Depletion over one depositing wall: a wrong average and its repair

The first calculation below of how the growth rate decays along a horizontal reactor is wrong: it computes the flow of precursor from the plain height average of the concentration. The model and its modes are sound, and they serve both that attempt and its repair.

Model and modes

Dilute TiCl₄ in H₂ and N₂ flows along x between two wide plates a distance H apart. It deposits TiN on the lower plate, the susceptor, by the net reaction

2 TiCl₄ + N₂ + 4 H₂ → 2 TiN + 8 HCl.

The flow is steady, laminar and fully developed, with mean speed U. The gas has uniform temperature and density, and TiCl₄ has a constant diffusivity D. Gas-phase reaction, axial diffusion and side walls are left out.

The TiCl₄ number density c has the uniform value c₀ at x = 0, where the susceptor begins. Transport control means c = 0 at the susceptor, y = 0. The inert ceiling has ∂c/∂y = 0 at y = H. Each molecule that reaches the susceptor leaves one Ti atom in the film, so the growth rate is proportional to the flux j = D ∂c/∂y at y = 0, counted positive toward the susceptor.

Put η = y/H and ξ = Dx/(UH²). The velocity is u = Uw, with w = 6η(1 − η). Integrals over η run from 0 to 1, so ∫w dη = 1, and primes denote d/dη. The transport equation u ∂c/∂x = D ∂²c/∂y² becomes

w ∂c/∂ξ = ∂²c/∂η².  (1)

Its separated solutions φ(η) exp(−λξ) obey

φ″ + λwφ = 0,  φ(0) = 0,  φ′(1) = 0.  (2)

With z = 2η − 1 and κ² = 3λ/8, the differential equation reads d²φ/dz² + κ²(1 − z²)φ = 0. In terms of Kummer's function M, its even and odd solutions are

E(z) = exp(−κz²/2) M((1 − κ)/4, 1/2, κz²),
O(z) = z exp(−κz²/2) M((3 − κ)/4, 3/2, κz²).

The combination

φ = ½[O(1)E(z) + E(1)O(z)]  (3)

vanishes at the susceptor, z = −1. It has φ′(0) = 1, because the Wronskian E dO/dz − O dE/dz equals 1. The ceiling condition becomes d(EO)/dz = 0 at z = 1, and its two lowest roots give λ₀ = 2.430 and λ₁ = 23.59.

By Sturm–Liouville theory the modes are orthogonal with weight w, and φ₀ is positive inside the channel. Expanding the uniform inlet profile gives

c = c₀ Σ Aₙ φₙ(η) exp(−λₙξ),  Aₙ = ∫wφₙ dη / ∫wφₙ² dη.  (4)

Higher modes decay faster than the lowest. In what follows, the far region is the downstream region in which the term n = 0 is kept alone.

The wrong attempt

Take as driving force the height average

⟨c⟩ = ∫c dη.  (W1)

In the far region the profile has the shape φ₀, with unit slope at the susceptor. The flux is therefore

j = S D⟨c⟩/H,  S = 1/∫φ₀ dη = 2.57.  (W2)

Write the flow of precursor per unit width as mean speed times height times average concentration:

Q = UH⟨c⟩.  (W3, wrong)

The balance dQ/dx = −j then gives d⟨c⟩/dξ = −S⟨c⟩. Starting from a station xₐ in the far region, where the flux has its correct value jₐ, the attempt predicts

j_w = jₐ exp[−2.57 D(x − xₐ)/(UH²)].  (W4, wrong)

The symptom

Titanium goes missing. The concentration tends to zero downstream and the ceiling takes up nothing, so all the titanium that passes xₐ must end on the susceptor beyond xₐ. Integrating (W4) from xₐ to infinity gives a deposition rate per unit width of

jₐUH²/(DS) = UH⟨c⟩ₐ.

The flow through the cross-section at xₐ is the integral of uc over the height, UH∫wc dη. The ratio of what is deposited to what is supplied is thus

r = ∫φ₀ dη / ∫wφ₀ dη = 0.946.  (5)

A fraction 1 − r, or 5.4%, of the supply is neither deposited nor carried away.

The attempt also contradicts its own starting point. It takes the shape φ₀ from a solution that decays as exp(−λ₀ξ), yet it returns exp(−Sξ). Inserting φ₀ exp(−Sξ) into (1) leaves a difference (λ₀ − S)wφ₀ exp(−Sξ) between the left and right sides, and this is not zero.

The faulty line

The fault is (W3), where the average chosen in (W1) is made to stand for the transported quantity. Line (W2) is a valid definition of a coefficient S, but the average of the product uc differs from the product of the averages. Each layer of gas carries precursor in proportion to its speed, so

Q = UHc_b,  c_b = ∫wc dη,  (6)

where c_b is the velocity-weighted, or bulk-mean, concentration.

The sign of the error follows from (2). Let g = η²(1 − η)²/2. Then w − 1 = −g″, and both g and g′ vanish at the two walls. Two integrations by parts give

∫(w − 1)φ₀ dη = −∫gφ₀″ dη = λ₀∫gwφ₀ dη > 0.  (7)

Hence c_b exceeds ⟨c⟩ in the far region. The attempt removes the correct flux from too small a supply and so depletes the gas too fast. For plug flow, w = 1, the two means coincide, so a check against plug flow would not reveal the fault.

The mended derivation

Integrate (1) over the height. The ceiling term vanishes, which leaves

dc_b/dξ = −Hj/D, or UH dc_b/dx = −j.  (8)

Define the Sherwood number with the height H and the bulk mean:

Sh_H = jH/(Dc_b).  (9)

Equation (8) becomes dc_b/dξ = −Sh_H c_b at every x > 0. With this definition the Sherwood number is the local decay rate of the precursor flow in ξ.

In the far region Sh_H = φ₀′(0)/∫wφ₀ dη. Integrating (2) over the height gives φ₀′(0) = λ₀∫wφ₀ dη, and therefore

Sh_H = λ₀ = 2.43.  (10)

The far flux, and with it the growth rate, follows from (4):

j = 2.18 (Dc₀/H) exp[−2.43 Dx/(UH²)],  (11)

where the numerical prefactor is A₀. This is the Graetz asymptote for one transport-limited wall and an inert ceiling, under the premises of the model above.

Both symptoms are gone. The exponent from the balance equals that of the mode. The integral of (11) from xₐ to infinity is jₐUH²/(Dλ₀) = UHc_b(xₐ), which is the whole supply. Equations (5) and (W2) also give λ₀ = rS: putting Q = UH⟨c⟩/r in place of (W3) repairs the attempt.

Size of the error

The wrong decay constant is too large by the factor S/λ₀ = 1/r, that is, by 5.7%, whatever the values of U, H and D. Because the error sits in an exponent, it accumulates along the susceptor:

j_w/j = exp[−(S − λ₀)D(x − xₐ)/(UH²)].  (12)

Consider a model TiN reactor at T = 1200 K and p = 10000 Pa, with H = 2 cm, U = 1.5 m/s and an inlet TiCl₄ mole fraction f = 0.005. Take an assumed diffusivity D = 15 cm²/s. The ideal gas law gives c₀ = fp/(k_B T) = 3.02 × 10¹⁵ cm⁻³, and the length scale UH²/D is 40 cm.

The growth rate falls by a factor e over UH²/(λ₀D) = 16.5 cm, whereas the attempt gives 15.6 cm. Choose xₐ = 10 cm, where the second mode contributes 0.33% as much to the flux as the first. Equations (11) and (12) then give the following fluxes for the model, in Ti atoms per cm² per second.

x (cm) | mended flux j | wrong flux j_w | shortfall (%)
10 | 2.68 × 10¹⁶ | 2.68 × 10¹⁶ | 0
20 | 1.46 × 10¹⁶ | 1.41 × 10¹⁶ | 3.4
30 | 7.96 × 10¹⁵ | 7.43 × 10¹⁵ | 6.7
50 | 2.36 × 10¹⁵ | 2.06 × 10¹⁵ | 13.0

Between 10 cm and 50 cm the model film thins by a factor of 11.4. The plain height average predicts a factor of 13.1, and so overstates the nonuniformity by 15%.

A steadily widening gap separates the wrong flux (W4) from the mended flux (11) when both are plotted against x on a logarithmic flux axis, here for the model reactor with H = 2 cm, U = 1.5 m/s and D = 15 cm²/s. The two straight lines start together at xₐ = 10 cm, but the wrong one falls more steeply, with the decay constant S = 2.57 in place of λ₀ = 2.43. At x = 100 cm its shortfall has grown to 27%.

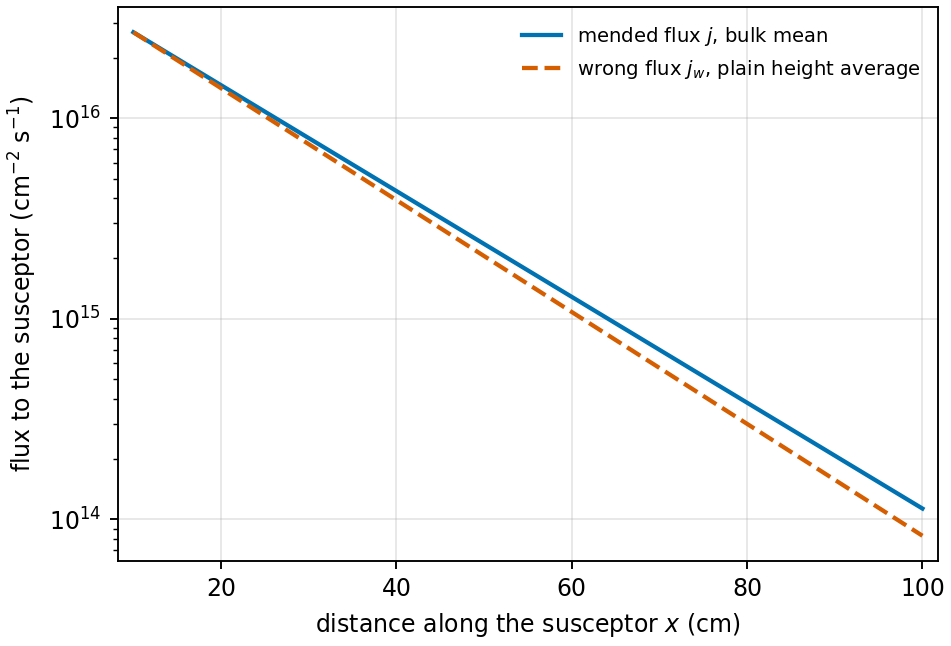

